PROBLEM

A silicon substrate carries a uniform phosphorus concentration Cs. From time t = 0 an epitaxial layer grows on it at the constant speed v > 0. The gas supplies no phosphorus, and no phosphorus evaporates. Find the phosphorus profile C(x,t) for t > 0, and evaluate it for slow growth at 1000 °C.

SOLUTION

1. Premises and conventions

The x axis is fixed to the crystal. The original substrate surface lies at x = 0, the substrate fills x < 0, and the growth surface lies at x = vt. The crystal therefore occupies x ≤ vt.

The following premises are used.
(a) Phosphorus moves by Fickian diffusion with a constant diffusivity D, the same in substrate and layer.
(b) The substrate is treated as infinitely deep.
(c) There is no segregation at x = 0, so C and its gradient are continuous there.
(d) No phosphorus crosses the growth surface in either direction.
(e) C and ∂C/∂x remain bounded.

Subscripts x, y and t denote partial derivatives. The complementary error function is

erfc(z) = (2/√π) ∫ from z to ∞ of exp(−s²) ds.

Two abbreviations are used throughout:

q = √(Dt),   a = v/D.

2. Equations of the problem

Premise (a) gives

C_t = D C_xx   for x < vt.   (1)

The flux relative to the crystal is −D C_x. The growth surface itself moves at speed v, so the flux through this moving plane is −D C_x − vC. Premise (d) sets it to zero:

D C_x + vC = 0   at x = vt.   (2)

The gradient at the surface is thus negative wherever C is positive: diffusion must supply the phosphorus that enters the newly added silicon.

The initial condition is C = Cs for x < 0.

3. Frame of the growth surface

Let y = vt − x be the depth below the growth surface, and write C(x,t) = Cs u(y,t). The chain rule gives

C_x = −Cs u_y,   C_xx = Cs u_yy,   C_t = Cs (u_t + v u_y).

The problem becomes

u_t + v u_y = D u_yy   for y > 0,   (3)
u − (1/a) u_y = 0   at y = 0,   (4)
u(y,0) = 1   for y > 0.   (5)

4. Reduction to a fixed boundary value

Define

f = u − (1/a) u_y.   (6)

Equation (3) is linear with constant coefficients, so f obeys the same equation as u. Condition (4) becomes f(0,t) = 0. Since u = 1 initially at every y > 0, its initial gradient vanishes there, and f(y,0) = 1.

The drift term is removed by the substitution

f = exp(ay/2 − v²t/(4D)) g.

Inserting it in the equation for f gives

g_t = D g_yy,   g(0,t) = 0,   g(y,0) = exp(−ay/2).

By premise (e), f is bounded, and so is g on any finite time interval. The bounded solution of this half-line heat problem is unique. It follows from the odd extension of the initial values to y < 0:

g = ∫ from 0 to ∞ of [K(y−s) − K(y+s)] exp(−as/2) ds,
K(z) = exp(−z²/(4Dt)) / √(4πDt).

Now multiply by exp(ay/2 − v²t/(4D)) and complete the squares. The exponent of the first part is

−(y−s)²/(4Dt) + a(y−s)/2 − v²t/(4D) = −(y−s−vt)²/(4Dt).

The exponent of the second part is

−(y+s)²/(4Dt) + a(y−s)/2 − v²t/(4D) = ay − (y+s+vt)²/(4Dt).

Both integrals over s are now Gaussian tails, and

f = (1/2) erfc((vt−y)/(2q)) − (1/2) exp(ay) erfc((vt+y)/(2q)).   (7)

At y = 0 the two terms cancel, as required.

5. Recovery of the concentration

Equation (6) is a first-order differential equation for u in y. Multiplication by −a exp(−ay) gives

∂/∂y [exp(−ay) u] = −a exp(−ay) f.

Since u is bounded, exp(−ay) u vanishes for y → ∞. Integration from y to ∞ gives

u = a exp(ay) ∫ from y to ∞ of exp(−as) f(s,t) ds.   (8)

With (7) this is

u = (a/2) exp(ay) (J1 − J2),

J1 = ∫ from y to ∞ of exp(−as) erfc((vt−s)/(2q)) ds,
J2 = ∫ from y to ∞ of erfc((vt+s)/(2q)) ds.

First integral. The derivative of erfc((vt−s)/(2q)) with respect to s is exp(−(vt−s)²/(4Dt))/(q√π). Integration by parts therefore gives

J1 = (1/a) exp(−ay) erfc((vt−y)/(2q))
   + (1/a) ∫ from y to ∞ of exp(−as − (vt−s)²/(4Dt))/(q√π) ds.

Because (vt+s)² − (vt−s)² = 4vts, the exponent equals −(vt+s)²/(4Dt). The remaining integral is then erfc((vt+y)/(2q)), so

J1 = (1/a) [exp(−ay) erfc((vt−y)/(2q)) + erfc((vt+y)/(2q))].   (9)

Second integral. Put b = (vt+y)/(2q). Integration by parts gives

∫ from b to ∞ of erfc(z) dz = exp(−b²)/√π − b erfc(b).

Hence

J2 = (2q/√π) exp(−b²) − (vt+y) erfc(b).   (10)

Combination. Inserting (9) and (10) in u, and using ay − b² = −(vt−y)²/(4Dt), gives

u = (1/2) erfc((vt−y)/(2q))
  − (aq/√π) exp(−(vt−y)²/(4Dt))
  + (1/2) [1 + a(vt+y)] exp(ay) erfc((vt+y)/(2q)).   (11)

6. Result in crystal coordinates

Substitute y = vt − x. Then vt − y = x, vt + y = 2vt − x, and aq/√π = v√(t/(πD)). For x ≤ vt and t > 0,

C/Cs = (1/2) erfc(x/(2q))
     − v √(t/(πD)) exp(−x²/(4Dt))
     + (1/2) [1 + v(2vt−x)/D] exp(v(vt−x)/D) erfc((2vt−x)/(2q)).   (12)

7. Verification

Diffusion equation. Let E = u_t + v u_y − D u_yy for the function in (11). Applying the operation of (6) to E gives

E − (1/a) E_y = f_t + v f_y − D f_yy = 0,

so E = A(t) exp(ay). For y → ∞ at fixed t, (11) gives u → 1, and the derivatives of u tend to zero because they contain Gaussian tails. Thus E → 0, which requires A = 0. Equation (3) holds.

Surface condition. Equation (8) implies (6), and f vanishes at y = 0. Condition (4), and with it (2), holds.

Initial condition. For fixed y > 0 and t → 0, the first term of (11) tends to 1. The second and third terms tend to zero. Condition (5) holds.

Limit without growth. For v → 0, (12) becomes

(1/2) erfc(x/(2q)) + (1/2) erfc(−x/(2q)) = 1.

A closed surface without growth leaves the uniform substrate unchanged.

8. Dimensionless form, surface value and dose

Let ξ = x/q and p = vt/q. Since v/D = p/q, (12) reads

C/Cs = (1/2) erfc(ξ/2) − (p/√π) exp(−ξ²/4)
     + (1/2) [1 + p(2p−ξ)] exp(p(p−ξ)) erfc(p − ξ/2),   ξ ≤ p.   (13)

The profile in units of q thus depends on the single parameter p. At the growth surface, ξ = p, the first and third terms combine:

C(vt,t)/Cs = (1 + p²/2) erfc(p/2) − (p/√π) exp(−p²/4).   (14)

The phosphorus dose in the grown layer is

Q = ∫ from 0 to vt of C dx = Cs q ∫ from 0 to p of (C/Cs) dξ.   (15)

It must equal the loss of the substrate. To show this, let M be the layer dose minus the substrate loss:

M = ∫ from 0 to vt of C dx − ∫ from −∞ to 0 of (Cs − C) dx.

Differentiation, with (1) and the vanishing gradient deep in the substrate, gives

dM/dt = vC(vt,t) + D C_x(vt,t) = 0

by (2). In the variables of (13), M is Cs q times an integral that stays finite as p → 0. Since q → 0 for t → 0, M starts at zero and remains zero.

9. Numerical illustration

Consider a model of phosphorus-doped silicon at 1000 °C, with a growth rate of 10 nm per minute and a growth time of 180 s. The substrate concentration is Cs = 10¹⁸ cm⁻³. The diffusivity at this temperature is assumed to be D = 10⁻¹⁴ cm²/s. The temperature enters through this assumed value, so the numbers below belong to the model.

The layer thickness, diffusion length and growth parameter are

vt = 30 nm,
q = √(Dt) = 13.4 nm,
p = vt/q = 2.24.

Equation (13) gives the profile:

x = −10 nm (substrate):   C/Cs = 0.722,   C = 7.22 × 10¹⁷ cm⁻³
x = 0 (original surface):   C/Cs = 0.516,   C = 5.16 × 10¹⁷ cm⁻³
x = 10 nm (layer):   C/Cs = 0.301,   C = 3.01 × 10¹⁷ cm⁻³
x = 20 nm (layer):   C/Cs = 0.133,   C = 1.33 × 10¹⁷ cm⁻³
x = 30 nm (growth surface):   C/Cs = 0.0370,   C = 3.70 × 10¹⁶ cm⁻³

The last value also follows from (14). Numerical integration of (15) gives the dose transferred from the substrate into the layer:

Q = 6.97 × 10¹¹ cm⁻².

Integration of the deficit Cs − C over the substrate gives the same dose, as the balance in section 8 requires.

Equation (13) is plotted for the assumed diffusivity and two larger ones, with the growth rate of 10 nm per minute and the growth time of 180 s held fixed; each curve ends at the growth surface. With larger D, more phosphorus enters the layer and the depletion reaches deeper into the substrate.

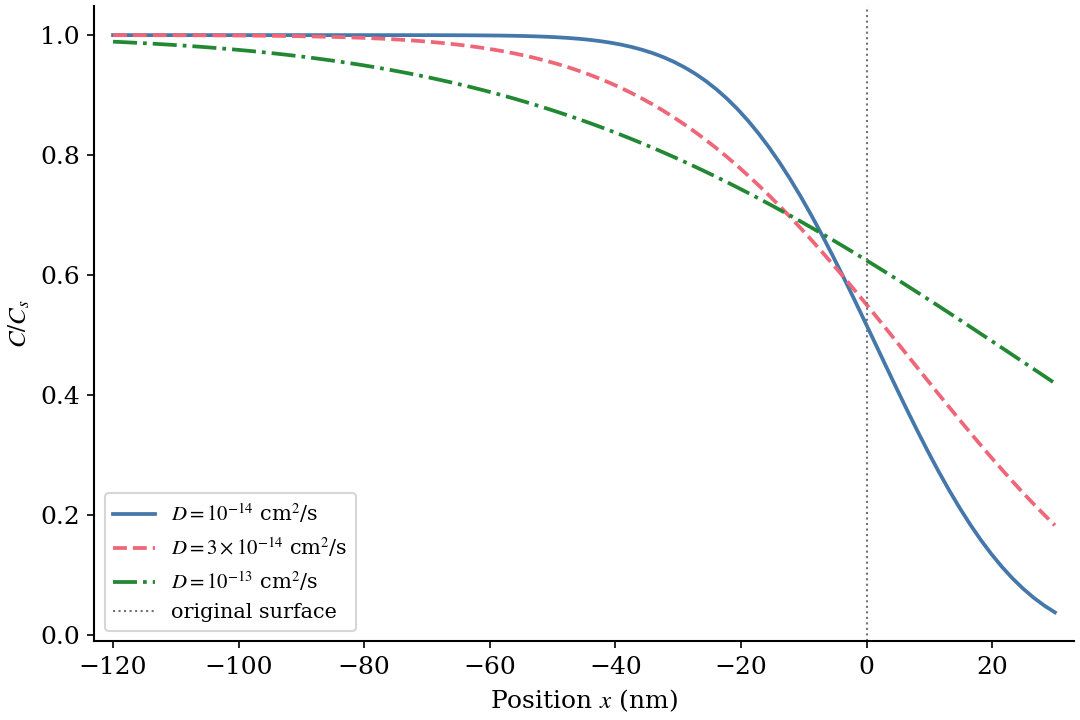

